# Hardening of a thin sheared layer with plastically blocked interfaces

## Statement

A tin layer of thickness $h$ lies between two parallel interfaces and is sheared along them. Its plastic shear $\gamma_p$ hardens linearly with modulus $H$, stores the additional energy $\tfrac12 HL^2(\partial\gamma_p/\partial y)^2$ per unit volume, and vanishes at both interfaces. Under monotonic loading beyond the flow stress $\tau_0$, the shear stress $\tau$ and the thickness average $\langle\gamma_p\rangle$ of the plastic shear obey

$$\tau=\tau_0+H_{\rm app}\,\langle\gamma_p\rangle ,\qquad
H_{\rm app}=\frac{H}{1-\dfrac{2L}{h}\tanh\dfrac{h}{2L}} .$$

The apparent hardening modulus $H_{\rm app}$ is the slope of stress against mean *plastic* shear. It rises as $h$ falls, whereas the stress $\tau_0$ at which plastic flow begins is independent of $h$.

## Premises and conventions

**Geometry.** The tin occupies $-h/2<y<h/2$. The displacement $u(y,t)$ is parallel to the interfaces, and all fields depend on $y$ and time $t$ alone. The engineering shear is $\gamma=\partial u/\partial y$. A prime denotes $\partial/\partial y$ and a dot denotes $\partial/\partial t$. Angle brackets denote the average over the thickness.

**Stored energy.** With shear modulus $\mu$, the energy per unit volume is

$$\psi=\tfrac12\mu(\gamma-\gamma_p)^2+\tfrac12H\gamma_p^2+\tfrac12HL^2(\gamma_p')^2 .$$

The constants $\mu$, $H$, $L$ and $\tau_0$ are positive and uniform. The length $L$ sets the weight of the gradient term.

**Equilibrium.** Inertia and body forces are absent. The shear stress is $\tau=\partial\psi/\partial\gamma=\mu(\gamma-\gamma_p)$, and equilibrium requires $\tau'=0$. Hence $\tau$ has the same value throughout the layer.

**Interfaces.** No plastic shear occurs at the interfaces: $\gamma_p(\pm h/2,t)=0$.

**Flow rule.** Let $\xi$ be the stress that drives plastic shear, defined through the energy in step 1. Flow is independent of rate and satisfies

- $|\xi|\le\tau_0$ everywhere;
- $\dot\gamma_p=0$ where $|\xi|<\tau_0$;
- $\dot\gamma_p\ge0$ where $\xi=\tau_0$, and $\dot\gamma_p\le0$ where $\xi=-\tau_0$.

**Loading.** The layer starts with $\tau=0$ and $\gamma_p=0$. The stress then increases with $\dot\tau>0$, while $h$ stays fixed. The plastic shear is continuous in time, piecewise continuously differentiable in time, and twice continuously differentiable in $y$ up to the interfaces; its time derivative has the same smoothness in $y$.

## Proof

### Step 1: the driving stress

Vary $\gamma_p$ by $\delta\gamma_p$ at fixed $u$. The variation vanishes at the interfaces because $\gamma_p$ is prescribed there. The energy per unit interface area changes by

$$\delta\int_{-h/2}^{h/2}\psi\,dy=\int_{-h/2}^{h/2}\left[-\tau\,\delta\gamma_p+H\gamma_p\,\delta\gamma_p+HL^2\gamma_p'\,\delta\gamma_p'\right]dy .$$

Integration by parts of the last term gives

$$\int_{-h/2}^{h/2}HL^2\gamma_p'\,\delta\gamma_p'\,dy=\Big[HL^2\gamma_p'\,\delta\gamma_p\Big]_{-h/2}^{h/2}-\int_{-h/2}^{h/2}HL^2\gamma_p''\,\delta\gamma_p\,dy ,$$

and the bracket is zero. The driving stress is defined by $\delta\int\psi\,dy=-\int\xi\,\delta\gamma_p\,dy$, so that a positive $\xi$ means energy is released by positive plastic shear. Comparison of the integrands yields

$$\xi=\tau-H\gamma_p+HL^2\gamma_p'' .$$

### Step 2: the plastic shear profile

While $\tau\le\tau_0$, the field $\gamma_p=0$ gives $\xi=\tau$, which satisfies the flow rule. Plastic shear therefore can start at $\tau=\tau_0$.

For $\tau>\tau_0$, set $S=\tau-\tau_0$ and seek a solution that flows throughout the interior. Then $\xi=\tau_0$, or

$$H\gamma_p-HL^2\gamma_p''=S .$$

A particular solution is the constant $S/H$. The homogeneous equation $\gamma_p''=\gamma_p/L^2$ has the solutions $\cosh(y/L)$ and $\sinh(y/L)$. Thus

$$\gamma_p=\frac SH+A\cosh\frac yL+B\sinh\frac yL .$$

Subtracting the two interface conditions gives $2B\sinh(h/2L)=0$, hence $B=0$. Adding them gives $A=-S/[H\cosh(h/2L)]$. The profile is

$$\gamma_p(y)=\frac{\tau-\tau_0}{H}\left[1-\frac{\cosh(y/L)}{\cosh(h/2L)}\right].$$

The assumed sign of flow must be checked. Differentiation in time gives

$$\dot\gamma_p=\frac{\dot\tau}{H}\left[1-\frac{\cosh(y/L)}{\cosh(h/2L)}\right].$$

For $|y|<h/2$ the bracket is positive, because $\cosh$ increases with the magnitude of its argument. Hence $\dot\gamma_p>0$ in the interior, as the flow rule requires at $\xi=\tau_0$. The profile is zero at $\tau=\tau_0$ and joins the elastic stage continuously.

### Step 3: uniqueness

Let $\gamma_1$ and $\gamma_2$ be two solutions for the same stress history, with driving stresses $\xi_1$ and $\xi_2$. The flow rule implies

$$(\xi_1-\xi_*)\dot\gamma_1\ge0\quad\text{for every }|\xi_*|\le\tau_0 .$$

Indeed, the product vanishes where $\dot\gamma_1=0$; where $\dot\gamma_1>0$ one has $\xi_1=\tau_0\ge\xi_*$; where $\dot\gamma_1<0$ one has $\xi_1=-\tau_0\le\xi_*$. Choose $\xi_*=\xi_2$, write the corresponding inequality for solution 2 with $\xi_*=\xi_1$, and add:

$$(\xi_1-\xi_2)(\dot\gamma_1-\dot\gamma_2)\ge0 .$$

Let $\Delta=\gamma_1-\gamma_2$. Since $\tau$ is common to both, $\xi_1-\xi_2=-H\Delta+HL^2\Delta''$. Integration over the layer, with $\dot\Delta=0$ at the interfaces, gives

$$-\frac{d}{dt}\int_{-h/2}^{h/2}\left[\tfrac12H\Delta^2+\tfrac12HL^2(\Delta')^2\right]dy\ge0 .$$

The integral is nonnegative, starts at zero and cannot increase. It remains zero, so $\Delta=0$. The profile of step 2 is the solution of the stated problem.

### Step 4: the mean plastic shear

The integral of the hyperbolic cosine is

$$\int_{-h/2}^{h/2}\cosh\frac yL\,dy=2L\sinh\frac{h}{2L} .$$

Dividing by $h$ and using $\tanh=\sinh/\cosh$,

$$\langle\gamma_p\rangle=\frac{\tau-\tau_0}{H}\left[1-\frac{2L}{h}\tanh\frac{h}{2L}\right].$$

For positive argument $\tanh\eta<\eta$, so the bracket is positive. Solving for $\tau$ gives the stated linear law, and its slope $d\tau/d\langle\gamma_p\rangle$ is $H_{\rm app}$. This completes the proof.

### Slope against total shear

Let $U$ be the relative displacement of the two interfaces of the tin. Integrating $\gamma=\tau/\mu+\gamma_p$ over the thickness gives

$$\frac Uh=\frac{\tau}{\mu}+\langle\gamma_p\rangle .$$

During plastic flow the slope against total mean shear is therefore

$$\frac{d\tau}{d(U/h)}=\left(\frac1\mu+\frac1{H_{\rm app}}\right)^{-1}=\frac{\mu H_{\rm app}}{\mu+H_{\rm app}} .$$

This slope is distinct from $H_{\rm app}$, which excludes elastic shear.

## Consequences

### Dependence on thickness

Put $\eta=h/(2L)$. Then $H_{\rm app}/H=1/(1-\tanh\eta/\eta)$, and

$$\frac{d}{d\eta}\frac{\tanh\eta}{\eta}=\frac{2\eta-\sinh2\eta}{2\eta^2\cosh^2\eta}<0 ,$$

because $\sinh2\eta>2\eta$ for $\eta>0$. The denominator $1-\tanh\eta/\eta$ increases with $\eta$, so $H_{\rm app}$ decreases with $h$ at fixed $H$ and $L$.

**Thick layer.** As $h/L\to\infty$, $\tanh\eta\to1$ and $H_{\rm app}\to H$. The plastic part of the relative displacement is

$$h\langle\gamma_p\rangle=\frac{\tau-\tau_0}{H}\left(h-2L\tanh\frac{h}{2L}\right).$$

In this limit each interface reduces the effective plastic thickness by $L$.

**Thin layer.** The series $\tanh\eta=\eta-\eta^3/3+2\eta^5/15+O(\eta^7)$ gives

$$1-\frac{\tanh\eta}{\eta}=\frac{\eta^2}{3}\left[1-\frac{2\eta^2}{5}+O(\eta^4)\right].$$

Inverting this and inserting $\eta=h/(2L)$,

$$H_{\rm app}=H\left[\frac{12L^2}{h^2}+\frac65+O\!\left(\frac{h^2}{L^2}\right)\right].$$

The leading term grows as the inverse square of thickness.

The ratio $H_{\rm app}/H$ is plotted against $h/L$, on which alone it depends, together with the leading thin-layer term $12L^2/h^2$ and the thick-layer limit 1. The full result approaches the inverse-square line for thin layers and levels off towards the limit for thick ones, staying above both.

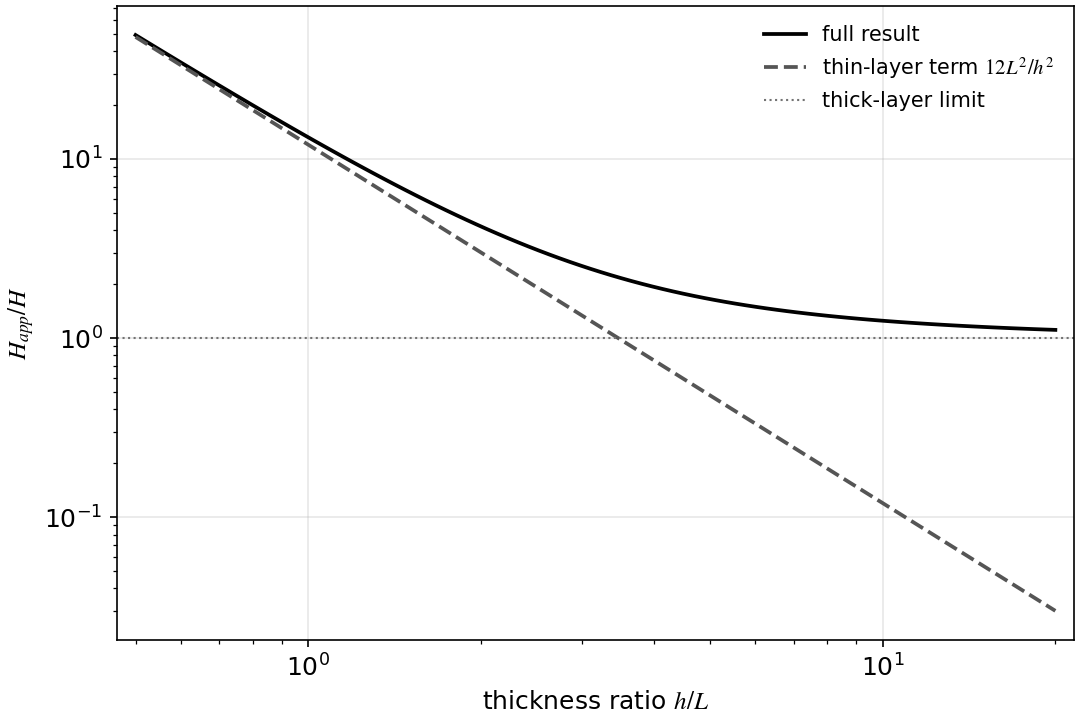

### Energy form and an upper bound

Define the hardening energy per unit interface area for a plastic profile $q$ by

$$W[q]=\int_{-h/2}^{h/2}\left[\tfrac12Hq^2+\tfrac12HL^2(q')^2\right]dy .$$

Multiply the equation of step 2 by $\gamma_p$ and integrate. Integration by parts has no boundary term, so

$$W[\gamma_p]=\tfrac12(\tau-\tau_0)h\langle\gamma_p\rangle=\tfrac12hH_{\rm app}\langle\gamma_p\rangle^2 .$$

Now let $q=\gamma_p+\delta$ have the same mean as $\gamma_p$ and vanish at the interfaces. Then

$$W[q]=W[\gamma_p]+W[\delta]+\int_{-h/2}^{h/2}\left(H\gamma_p-HL^2\gamma_p''\right)\delta\,dy .$$

The factor in parentheses equals the constant $S$, and $\int\delta\,dy=0$. The last term vanishes, so $W[q]\ge W[\gamma_p]$. The actual profile minimises the hardening energy at fixed mean plastic shear.

For mean plastic shear $m$, a parabolic trial profile is $q=\tfrac32m(1-4y^2/h^2)$. Its two integrals are

$$\int_{-h/2}^{h/2}q^2\,dy=\frac65m^2h,\qquad \int_{-h/2}^{h/2}(q')^2\,dy=\frac{12m^2}{h} .$$

Substitution into the energy inequality gives the bound

$$H_{\rm app}\le H\left(\frac65+\frac{12L^2}{h^2}\right).$$

## Numerical illustration: tin between growing Cu₆Sn₅ layers

Consider a model joint whose tin layer was 4000 nm thick before reaction. A Cu₆Sn₅ layer grows on each side to thickness $s$. Each unit of its thickness consumes an assumed thickness $r=$ 0.8 of tin, so the remaining tin has

$$h=h_0-2rs .$$

Growth is stopped before each shear loading, and each loading starts with $\gamma_p=0$. The Cu₆Sn₅ is taken to block plastic shear at its interfaces with the tin. The assumed tin parameters are $H=$ 200 MPa, $L=$ 400 nm and $\tau_0=$ 15 MPa, the same at every stage of growth.

The last column gives $\tau=\tau_0+H_{\rm app}\langle\gamma_p\rangle$ at a mean plastic shear of 0.01.

| $s$ (nm) | $h$ (nm) | $H_{\rm app}/H$ | $H_{\rm app}$ (MPa) | $\tau$ (MPa) |
|---|---|---|---|---|
| 200 | 3680 | 1.28 | 256 | 17.6 |
| 1000 | 2400 | 1.50 | 299 | 18.0 |
| 2000 | 800 | 4.19 | 839 | 23.4 |

For the thinnest tin layer, $h/(2L)=$ 1. The parabolic bound is 840 MPa, above the calculated 839 MPa. The profile at $y=0$ gives the ratio of midplane to mean plastic shear,

$$\frac{\gamma_p(0)}{\langle\gamma_p\rangle}=\frac{1-1/\cosh(h/2L)}{1-(2L/h)\tanh(h/2L)} ,$$

which equals 1.48. At the tabulated mean plastic shear, the midplane value is therefore 0.0148.

Between the first and last stages, the loss of tin raises the model's apparent hardening modulus by a factor of 3.28, while plastic flow still begins at 15 MPa.